# Critical coupling for the excitonic gap: a model with two basis functions

**Beside "the gap equation".** Take an undoped Dirac sheet at zero temperature with fixed velocity $v$ and static interaction $V(q)=2\pi\alpha\hbar v/q$, where $\alpha=e^2/(4\pi\varepsilon_0\kappa\hbar v)$ and $\kappa$ is the effective dielectric constant of the surroundings. The mean-field Hamiltonian of each flavour is $\hbar v\,\boldsymbol\sigma\cdot\mathbf k+\Delta(k)\sigma_z$, with energies $\pm E(k)$ and $E=\sqrt{(\hbar vk)^2+\Delta^2}$. The filled lower band has density matrix $\tfrac12(1-H/E)$, so the $\sigma_z$ part of the exchange energy gives

$$\Delta(p)=\frac12\int\frac{d^2k}{(2\pi)^2}\,V(|\mathbf p-\mathbf k|)\,\frac{\Delta(k)}{E(k)} .$$

The angular average of $1/|\mathbf p-\mathbf k|$ is $\frac{2}{\pi}K(m_<)/\max(p,k)$. Here $K$ is the complete elliptic integral of parameter $m_<=[\min(p,k)/\max(p,k)]^2$. Setting $K$ to its smallest value $\pi/2$ defines the max kernel:

$$\Delta(p)=\frac{\alpha}{2}\int_0^\Lambda dk\,\frac{\hbar vk}{E(k)}\,\frac{\Delta(k)}{\max(p,k)} .$$

**Beside "try a power law".** Linearise, so that $E=\hbar vk$, and let the integral run from 0 to $\infty$. For $\Delta=p^{-\gamma}$ with $0<\gamma<1$, the momenta below $p$ contribute $p^{-\gamma}/(1-\gamma)$ and those above contribute $p^{-\gamma}/\gamma$. Hence

$$\gamma(1-\gamma)=\frac{\alpha}{2}.$$

The left side is at most $1/4$ for real $\gamma$. For $\alpha>1/2$ the exponents become $\gamma=\tfrac12\pm is$ with $s=\sqrt{\alpha/2-1/4}$. This does not yet say which side of $\alpha=1/2$ has a gap, because the power laws carry no boundary conditions.

**Beside "complex exponents signal a gap": the smallest model.** Replace the factor $\hbar vk/E(k)$ by a step: 0 for $k<m$ and 1 for $k>m$, with $\hbar vm=\Delta(m)$. The equation is now linear on the window $m<k<\Lambda$, and the last condition fixes the amplitude. Write $t=\ln(p/m)$, $L=\ln(\Lambda/m)$ and $\Delta=p^{-1/2}f(t)$:

$$f(t)=\frac{\alpha}{2}\int_0^L dt'\,e^{-|t-t'|/2}f(t').$$

Since $(-\partial_t^2+\tfrac14)e^{-|t|/2}=\delta(t)$, this is equivalent to

$$-f''=\left(\frac{\alpha}{2}-\frac14\right)f,\qquad f'(0)=\tfrac12f(0),\qquad f'(L)=-\tfrac12f(L).$$

Two basis functions therefore solve the model completely. For $\alpha>1/2$ they are $\cos[s(t-L/2)]$ and $\sin[s(t-L/2)]$, and reflection about $L/2$ separates them. The nodeless cosine gives

$$\tan\frac{sL}{2}=\frac{1}{2s},\qquad L=\frac{2}{s}\arctan\frac{1}{2s}.$$

The sine and the later cosine branches need a longer window, hence a smaller $m$.

**Beside "below the critical coupling there is no gap".** For $\alpha<1/2$ put $\sigma=\sqrt{1/4-\alpha/2}$. The basis functions become hyperbolic, and the boundary conditions demand $\sigma\tanh(\sigma L/2)=-\tfrac12$ or $\sigma\coth(\sigma L/2)=-\tfrac12$. Both left sides are non-negative, so neither has a solution. At $\alpha=1/2$ the functions are $1$ and $t-L/2$; they demand $0=-\tfrac12$ and $1=-L/4$, which also fail. For $\alpha>1/2$ the formula for $L$ supplies a positive, finite $m$. Thus $\alpha_c=1/2$ in this model.

**Beside "the gap opens exponentially".** The closed solution is

$$\Delta(m)=\hbar v\Lambda\,\exp\left[-\frac{2}{s}\arctan\frac{1}{2s}\right].$$

For $s\to0$, $\arctan(1/2s)=\pi/2-2s+O(s^3)$, so $L=\pi/s-4+O(s^2)$ and

$$\Delta(m)\simeq e^4\,\hbar v\Lambda\,\exp\left[-\frac{\pi\sqrt2}{\sqrt{\alpha-1/2}}\right].$$

| $\alpha$ | $s$ | $L$, closed form | $\pi/s-4$ |
|---|---|---|---|
| 0.9 | 0.447 | 3.76 | 3.02 |
| 0.6 | 0.224 | 10.3 | 10.0 |
| 0.52 | 0.100 | 27.5 | 27.4 |

For $p<m$ the max kernel makes $\Delta(p)$ constant, equal to $\hbar vm$. For $p>m$ the kinetic energy alone exceeds $\hbar vm$. The band gap is therefore $2\Delta(m)$.

Beside "the gap opens exponentially", the plot shows $\Delta(m)/\hbar v\Lambda$ against $\alpha$ for the unscreened two-function model, in the closed form and in the near-threshold form. The two curves fall steeply together as $\alpha$ approaches $1/2$ from above. Away from threshold the near-threshold form is too large, by a factor of 2.1 at $\alpha=$ 0.9.

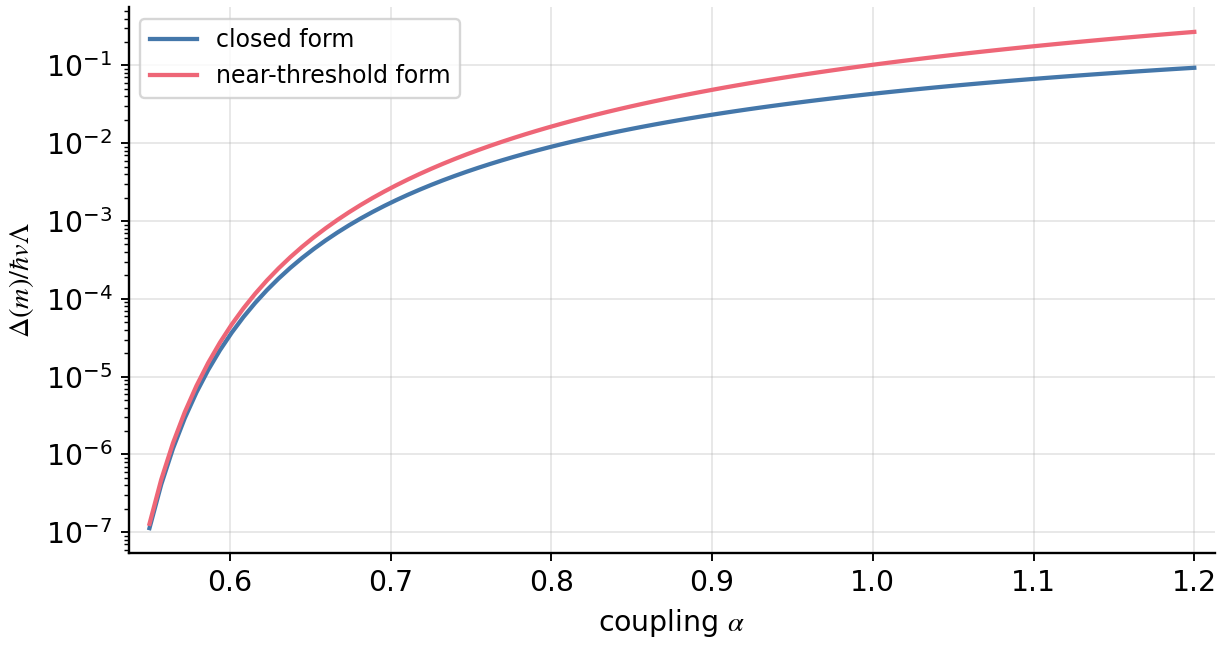

**Beside "the full Coulomb kernel lowers the threshold".** In the variable $t$ the full kernel is $G(t)=\frac{2}{\pi}K(e^{-2|t|})e^{-|t|/2}$. It is positive and even, so its Fourier transform $\hat G(s)=\int G(t)\cos(st)\,dt$ is largest at $s=0$. Any function confined to a finite window has Fourier components away from $s=0$; the largest eigenvalue on that window is thus below $\hat G(0)$. A gap requires this eigenvalue to equal $2/\alpha$, which rules out $\alpha\le2/\hat G(0)$. As $L\to\infty$ the eigenvalue approaches $\hat G(0)$, so

$$\alpha_c=\frac{2}{\hat G(0)} .$$

The Riesz composition formula in two dimensions, for powers $k^{-3/2}$ and $|\mathbf p-\mathbf k|^{-1}$, gives $\hat G(0)=\Gamma(1/4)^2/[2\Gamma(3/4)^2]$. Hence

$$\alpha_c=\frac{4\,\Gamma(3/4)^2}{\Gamma(1/4)^2},$$

which is 0.457. For the max kernel $\hat G(s)=1/(s^2+1/4)$, and the same rule returns $1/2$.

**Beside "the exponential form survives".** Widom's theorem for truncated convolution operators applies to an even integrable kernel with finite second moment whose transform has a single, quadratic maximum at $s=0$. The largest eigenvalue is then $\hat G(0)-\tfrac12|\hat G''(0)|\pi^2/L^2+o(L^{-2})$. Equating it to $2/\alpha$ gives, near threshold,

$$L\simeq\frac{C}{\sqrt{\alpha-\alpha_c}},\qquad C=\frac{\pi\alpha_c}{2}\sqrt{|\hat G''(0)|}.$$

The max kernel has $|\hat G''(0)|=32$ and returns $C=\pi\sqrt2$, as in the two-function model. For the full kernel, $|\hat G''(0)|=\tfrac12\hat G(0)[\psi'(1/4)-\psi'(3/4)]$, where $\psi'$ is the trigamma function.

**Beside "static RPA shifts the threshold".** For $g$ flavours of gapless Dirac electrons, the interband transitions give

$$\Pi(q)=\frac{g}{\hbar v}\int\frac{d^2k}{(2\pi)^2}\,\frac{1-\cos\theta}{k+k'},\qquad \mathbf k'=\mathbf k+\mathbf q,$$

with $\theta$ the angle between $\mathbf k$ and $\mathbf k'$. Use elliptic coordinates $k,k'=\frac q2(\cosh\mu\pm\cos\nu)$. Then $d^2k=kk'\,d\mu\,d\nu$ and $kk'(1-\cos\theta)=\frac{q^2}{2}\sin^2\nu$, so the integral yields $\Pi=gq/(16\hbar v)$. The product $V\Pi=\pi g\alpha/8$ is independent of $q$. Screening therefore leaves the kernel's shape intact and replaces $\alpha$ by

$$\lambda=\frac{\alpha}{1+\pi g\alpha/8},\qquad \alpha_c^{\rm RPA}=\frac{\alpha_c}{1-\pi g\alpha_c/8},$$

provided $\pi g\alpha_c/8<1$. Near threshold $\lambda-\alpha_c\simeq(\alpha_c/\alpha_c^{\rm RPA})^2(\alpha-\alpha_c^{\rm RPA})$. The square-root law survives, with $C$ multiplied by $\alpha_c^{\rm RPA}/\alpha_c$.

| Kernel | $\alpha_c$, unscreened | $C$, unscreened | $\alpha_c^{\rm RPA}$, $g=4$ |
|---|---|---|---|
| max | 0.500 | 4.44 | 2.33 |
| full Coulomb | 0.457 | 4.06 | 1.62 |

**Beside "a sheet on an oxide".** Consider a model graphene-like sheet on an oxide with an assumed coupling $\alpha=$ 0.9, $g=4$ and an assumed cutoff energy $\hbar v\Lambda=$ 1 eV. Without screening by the sheet's own electrons, the two-function model gives $m/\Lambda=$ 0.0233 and a band gap $2\Delta(m)$ of 46.5 meV. With static RPA screening the coupling falls to $\lambda=$ 0.373, below both unscreened thresholds, and the gap equation has no gapped solution for either kernel. The predicted phase thus changes with the treatment of screening, while the threshold condition on the effective coupling stays the same.